\section*{Question: Where does the cube root in the differential Bruggeman law come from?}

For the thermal conductivity $k$ of a compound with a volume fraction $f$ of spheres I was given
\begin{equation}
1-f=\frac{k_p-k}{k_p-k_m}\left(\frac{k_m}{k}\right)^{1/3},
\label{eq:law}
\end{equation}
where $k_m$ belongs to the matrix and $k_p$ to the spheres. I know the formula for a few spheres, which is linear in $f$. How does one get from there to (\ref{eq:law}), and why does the factor $1-f$ appear?

My case is a glass dielectric sheet with closed pores. I model it with an assumed glass conductivity of 1.2 W\,m$^{-1}$\,K$^{-1}$ and an assumed pore conductivity of 0.02 W\,m$^{-1}$\,K$^{-1}$. The pore fraction is 0.3, the sheet is 100 $\mu$m thick, and a heat flux of 20 W\,cm$^{-2}$ crosses it. How large is the temperature drop, and how much porosity may I allow if the drop must stay at or below 25 K?

\section*{Answer}

The law follows from applying the linear formula again and again, each time with the mixture made so far as the new matrix. The factor $1-f$ comes from counting volumes, and the cube root comes from a partial fraction. The seven problems below build this up and end with your sheet.

Premises throughout: heat flow is steady and obeys Fourier's law $\mathbf q=-\kappa\nabla T$ with the local conductivity $\kappa$. All conductivities are isotropic and independent of temperature. Temperature and normal heat flux are continuous at each sphere surface, so there is no interface resistance.

\subsection*{Problem 1. One sphere in a uniform gradient}

A sphere of radius $a$ and conductivity $k_p$ sits in an unbounded medium of conductivity $k$. Far away, $T=Gz$. Find the gradient inside the sphere.

\textbf{Solution.} Without heat sources, $\nabla^2T=0$ in each region. The far field is proportional to $\cos\theta$, with $\theta$ measured from the $z$ axis, and the sphere keeps this angular dependence. The solutions that are finite at the centre and approach $Gz$ far away are
\begin{equation}
T_{\mathrm{in}}=C\,r\cos\theta,\qquad
T_{\mathrm{out}}=\left(Gr+\frac{B}{r^2}\right)\cos\theta .
\end{equation}
Continuity of temperature and of normal flux at $r=a$ requires
\begin{equation}
Ca=Ga+\frac{B}{a^2},\qquad
k_pC=k\left(G-\frac{2B}{a^3}\right).
\end{equation}
The first condition gives $B=(C-G)a^3$. Inserted into the second, it gives $k_pC=k(3G-2C)$, hence
\begin{equation}
C=\frac{3k}{k_p+2k}\,G,\qquad
B=-\frac{k_p-k}{k_p+2k}\,a^3G .
\label{eq:inner}
\end{equation}
The inner gradient is uniform and does not depend on $a$. Spheres of different sizes can therefore be treated together. For $k_p\to0$ the inner gradient is $3G/2$, and for $k_p\to\infty$ it vanishes.

\subsection*{Problem 2. A few spheres}

Spheres fill a small fraction $\phi$ of a medium of conductivity $k$. Find the effective conductivity $k_{\mathrm{eff}}$, defined by $\langle\mathbf q\rangle=-k_{\mathrm{eff}}\langle\nabla T\rangle$, to first order in $\phi$.

\textbf{Solution.} Angle brackets denote the average over the whole volume, and $\langle\cdot\rangle_p$ the average over the spheres. Write the local conductivity as $k$ everywhere plus the excess $k_p-k$ inside the spheres. Averaging Fourier's law gives
\begin{equation}
\langle\mathbf q\rangle=-k\langle\nabla T\rangle-\phi\,(k_p-k)\langle\nabla T\rangle_p .
\end{equation}
The second term already carries a factor $\phi$, so $\langle\nabla T\rangle_p$ is needed to zeroth order. The dilute premise is that each sphere then sees the mean gradient as its far field. Equation (\ref{eq:inner}) supplies the inner gradient, and
\begin{equation}
k_{\mathrm{eff}}=k\left[1+3\phi\,\frac{k_p-k}{k_p+2k}\right]+O(\phi^2).
\label{eq:dilute}
\end{equation}
For perfectly conducting spheres the bracket is $1+3\phi$. For empty pores it is $1-\frac32\phi$.

\subsection*{Problem 3. One more generation of spheres}

A mixture already contains a filler fraction $f$ and has conductivity $k$. Add a small further amount of filler. Find the differential equation for $k(f)$.

\textbf{Solution.} Two premises enter here. The new spheres are much larger than all spheres already present, so the old mixture surrounds them as a uniform medium of conductivity $k$. The new spheres are also dilute among themselves. Equation (\ref{eq:dilute}) then applies with the mixture in the role of the matrix.

Let the mixture have volume $V$, and let the new spheres add a volume $\Delta v$. Their share of the new total is
\begin{equation}
\phi=\frac{\Delta v}{V+\Delta v}.
\end{equation}
The amount of true matrix does not change, while the total volume grows from $V$ to $V+\Delta v$. The matrix fraction is therefore diluted by the factor $V/(V+\Delta v)=1-\phi$:
\begin{equation}
1-f_{\mathrm{new}}=(1-f)(1-\phi).
\label{eq:count}
\end{equation}
For an infinitesimal step this reads $df=(1-f)\,d\phi$. This answers your question about the factor $1-f$: the filler fraction grows by less than $d\phi$, because the share $d\phi$ is counted against a total that already contains filler. With (\ref{eq:dilute}),
\begin{equation}
\frac{dk}{df}=\frac{3k\,(k_p-k)}{(1-f)(k_p+2k)},\qquad k(0)=k_m .
\label{eq:ode}
\end{equation}

The counting matters. If one set $df=d\phi$, perfectly conducting spheres would obey $dk/df=3k$, hence $k=k_me^{3f}$. That expression stays finite at $f=1$, where no matrix is left to limit the heat flow.

\subsection*{Problem 4. Integrating the steps}

Solve (\ref{eq:ode}) for $k_p>0$ and $k_p\neq k_m$.

\textbf{Solution.} The constant $k=k_p$ solves the differential equation. For $k>0$ and $f<1$ the right-hand side is smooth, so two different solutions cannot meet. A solution that starts at $k_m$ therefore stays on its side of $k_p$. Since $dk/df$ has the sign of $k_p-k$, the conductivity moves from $k_m$ towards $k_p$ and remains between them.

Separate the variables and split the fraction:
\begin{equation}
\frac{k_p+2k}{3k(k_p-k)}=\frac{1}{3k}+\frac{1}{k_p-k}.
\end{equation}
Over the common denominator the numerator on the right is $(k_p-k)+3k=k_p+2k$, as required. Integration from the pure matrix to the final mixture gives
\begin{equation}
\frac13\ln\frac{k}{k_m}-\ln\frac{k_p-k}{k_p-k_m}=-\ln(1-f).
\end{equation}
The argument of the second logarithm is positive, because $k$ and $k_m$ lie on the same side of $k_p$. Changing the overall sign and exponentiating yields
\begin{equation}
1-f=\frac{k_p-k}{k_p-k_m}\left(\frac{k_m}{k}\right)^{1/3},
\end{equation}
which is (\ref{eq:law}). The cube root is the term $1/(3k)$ of the partial fraction.

\subsection*{Problem 5. Highly filled compounds}

(a) Show that (\ref{eq:law}) fixes one value of $k$ for each $f$ with $0\le f<1$. (b) Find the limit of perfectly conducting spheres. (c) Evaluate a model compound with $f=0.6$, first for perfectly conducting spheres and then for an assumed ratio $k_p/k_m=100$.

\textbf{Solution.} (a) Set $x=(k/k_m)^{1/3}$ and $s=k_p/k_m$. Multiplying (\ref{eq:law}) by $(s-1)x$ turns it into
\begin{equation}
x^3+(1-f)(s-1)\,x-s=0 .
\label{eq:cubic}
\end{equation}
The leading coefficient is positive and the constant term is negative. Whatever the sign of the middle coefficient, the sequence changes sign once. By Descartes' rule of signs there is exactly one positive root, and $k=k_mx^3$.

(b) Divide (\ref{eq:cubic}) by $s$:
\begin{equation}
\frac{x^3}{s}+(1-f)\left(1-\frac1s\right)x=1 .
\end{equation}
For $s>1$ both terms on the left are positive, so $x$ is at most $1/[(1-f)(1-1/s)]$. At fixed $f$ this bound stays finite as $s\to\infty$. The first term then vanishes, and $x\to1/(1-f)$. Hence
\begin{equation}
k=\frac{k_m}{(1-f)^3}\qquad(k_p\to\infty).
\label{eq:perfect}
\end{equation}

(c) Equation (\ref{eq:perfect}) gives $k/k_m=15.6$. The same number can be approached with finite steps. Take $N$ equal steps, each with share $\phi$. By (\ref{eq:count}), $(1-\phi)^N=1-f$, and by the first-order form of (\ref{eq:dilute}) each step multiplies $k$ by $1+3\phi$. So
\begin{equation}
\frac{k}{k_m}=\left[1+3\left(1-(1-f)^{1/N}\right)\right]^N .
\end{equation}

\begin{center}
\begin{tabular}{lc}
Number of steps $N$ & $k/k_m$ \\
\hline
1 & 2.80 \\
10 & 10.3 \\
1000 & 15.5 \\
limit $N\to\infty$ & 15.6
\end{tabular}
\end{center}

The first row is the linear formula used once for the whole filling. The later rows are larger because each new generation multiplies a conductivity that has already been raised.

For the finite ratio $s=100$, the positive root of (\ref{eq:cubic}) gives $k/k_m=11.3$, which is below the perfect-conductor value. A large ratio $k_p/k_m$ is thus not sufficient for (\ref{eq:perfect}) at high filling. The term dropped in (b) is $x^3/s=k/k_p$, so the condition is $k\ll k_p$, with $k$ the conductivity of the compound.

\subsection*{Problem 6. Pores instead of conducting filler}

Find $k(f)$ for empty pores, $k_p=0$. Then find the first correction when the pores conduct weakly.

\textbf{Solution.} For $k_p=0$, equation (\ref{eq:ode}) becomes
\begin{equation}
\frac{dk}{k}=-\frac32\,\frac{df}{1-f},
\end{equation}
and therefore
\begin{equation}
k=k_m\,u,\qquad u=(1-f)^{3/2}.
\label{eq:empty}
\end{equation}
The law (\ref{eq:law}) agrees: with $k_p=0$ its right-hand side is $(k/k_m)^{2/3}$.

For weakly conducting pores, $s=k_p/k_m$ is small. Write the root of (\ref{eq:cubic}) as $x=x_0+\delta$ with $x_0=(1-f)^{1/2}$, and keep terms of first order in $s$ and $\delta$ at fixed $f$:
\begin{equation}
3x_0^2\,\delta-(1-f)\,\delta+(1-f)\,s\,x_0-s=0 .
\end{equation}
Since $1-f=x_0^2$ and $x_0^3=u$, this gives $\delta=s(1-u)/(2x_0^2)$. The conductivity ratio is $x^3=u+3x_0^2\delta$ to the same order, so
\begin{equation}
k= k_m\,u+\frac32\,k_p\,(1-u)+O(k_p^2/k_m).
\label{eq:weak}
\end{equation}
At small $f$ one has $1-u=\frac32f$ to first order, and the pore term becomes $\frac94k_pf$. The factor $\frac94$ is the square of the inner gradient $3/2$ found in Problem 1 for an insulating sphere.

\subsection*{Problem 7. The glass dielectric with closed pores}

Apply the law to the sheet in the question. Find its conductivity, the temperature drop, the effect of a small change in porosity, and the largest porosity allowed.

\textbf{Solution.} The model treats the pores as separate spheres that all have the same conductivity $k_p$. Their sizes are spread so widely that, counted from the smallest to the largest, each generation meets the premises of Problem 3. The largest pore is much smaller than the sheet thickness $d$. Heat crosses the sheet in one dimension, with flux $q$ and no sources inside, so
\begin{equation}
\Delta T=\frac{q\,d}{k}.
\label{eq:drop}
\end{equation}

\emph{Conductivity.} Here $s=0.0167$ and $f=0.3$. The positive root of (\ref{eq:cubic}) is $x=0.8415$, which gives
\begin{equation}
k=k_mx^3=0.715\ \mathrm{W\,m^{-1}\,K^{-1}} .
\end{equation}
The estimates from the earlier problems compare as follows.

\begin{center}
\begin{tabular}{lc}
Formula & $k$ in W\,m$^{-1}$\,K$^{-1}$ \\
\hline
Differential law (\ref{eq:law}) & 0.7151 \\
Weakly conducting pores (\ref{eq:weak}) & 0.7152 \\
Empty pores (\ref{eq:empty}) & 0.7028 \\
Linear formula (\ref{eq:dilute}), used once & 0.6734
\end{tabular}
\end{center}

The linear formula gives the lowest value. It subtracts the same amount of conductivity for each unit of porosity, whereas in the differential law later pores are placed in a mixture that conducts less and so has less to lose.

\emph{Temperature drop.} Equation (\ref{eq:drop}) gives 16.7 K for dense glass and 28.0 K for the porous sheet. The porous sheet exceeds the limit of 25 K.

\emph{Sensitivity.} At fixed $q$ and $d$, $\Delta T$ is proportional to $1/k$. Equation (\ref{eq:ode}) then gives
\begin{equation}
\frac{1}{\Delta T}\frac{d\,\Delta T}{df}=\frac{3(k-k_p)}{(1-f)(k_p+2k)}=2.05 .
\end{equation}
To first order, raising the pore fraction by 0.01 adds 0.575 K to the drop.

\emph{Allowed porosity.} The limit on $\Delta T$ requires a conductivity of at least
\begin{equation}
k_{\min}=\frac{q\,d}{\Delta T_{\max}}=0.800\ \mathrm{W\,m^{-1}\,K^{-1}} .
\end{equation}
The law is explicit in $f$, so no root is needed:
\begin{equation}
f_{\max}=1-\frac{k_{\min}-k_p}{k_m-k_p}\left(\frac{k_m}{k_{\min}}\right)^{1/3}=0.243 .
\end{equation}
Because $k$ falls steadily with $f$ when $k_p<k_m$, each smaller pore fraction also meets the limit. In this model your sheet has to come down from a pore fraction of 0.3 to 0.243 or less.

The differential law (\ref{eq:law}) and the linear formula (\ref{eq:dilute}), used once, are compared here by the temperature drop each predicts as the pore fraction varies, with $k_m=1.2$ and $k_p=0.02$ W\,m$^{-1}$\,K$^{-1}$, a thickness of 100 $\mu$m and a flux of 20 W\,cm$^{-2}$ held fixed. The curves nearly coincide at small $f$ and then separate, with the linear formula giving the larger drop. The differential law reaches the limit of 25 K at $f_{\max}=0.243$, the linear formula already at a somewhat smaller pore fraction.

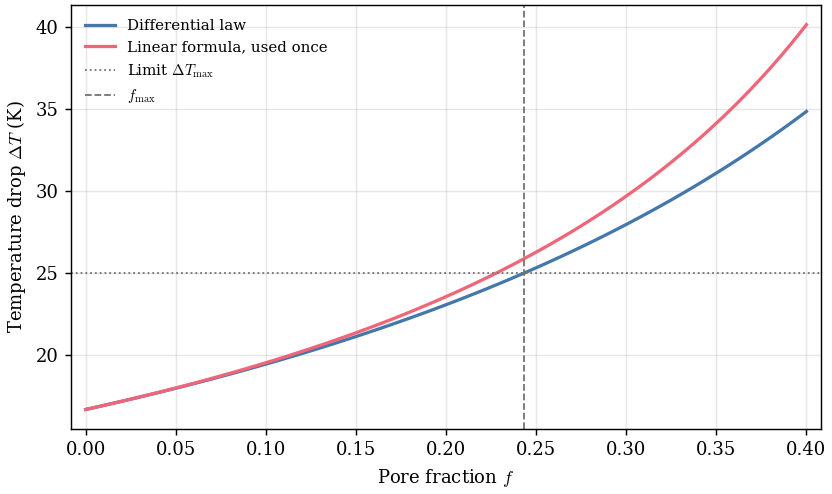

